# Closing time of an etched V-groove

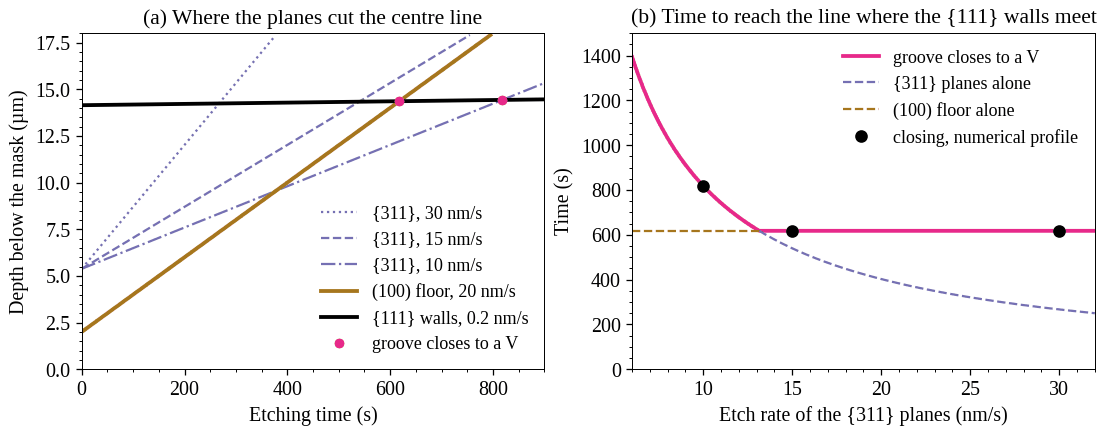

It is often expected that a groove closes to a V sooner if any of its planes etches faster. In fact, the last plane to reach the meeting line of the slow walls sets the time, and speeding up the others gains nothing.

The example is a geometric model of a groove along ⟨110⟩ in a (100) wafer of a cubic crystal, with a 20 µm mask opening. The etch rates are chosen model values that depend on orientation alone; depletion of the etchant is excluded.

## The shallowest plane is the bottom

Panel (a) extends every plane to the centre line of the groove. Liquid fills only the region that all the planes enclose, so the actual bottom is the shallowest plane, the lowest line on the plot at each moment. For {311} at 10 nm/s, the bottom follows the olive line up to its crossing with the dash-dotted one, then the dash-dotted line up to the black one. There the groove closes. The dotted and dashed lines reach the black line while the olive one is still below it, so in those two cases the floor decides.

## The break-even rate

{311} stops mattering when it arrives together with the floor, at the left magenta point. From 5.4 µm it must descend to 14.4 µm in about 620 s, a vertical speed of 14.5 nm/s. Since {311} is tilted by 25.2° from the floor, its rate along its own normal is

$$14.5\ \text{nm/s}\times\cos 25.2^\circ\approx 13.1\ \text{nm/s}.$$

This is the kink in panel (b). {311} can thus etch more slowly than the 20 nm/s floor without delaying closure, because it starts deeper on the centre line and its tilt adds vertical speed.

To the left of the kink the roles are exchanged: there, a faster floor would not shorten the process. The black points, from a numerical profile that does not track individual facets, follow both branches.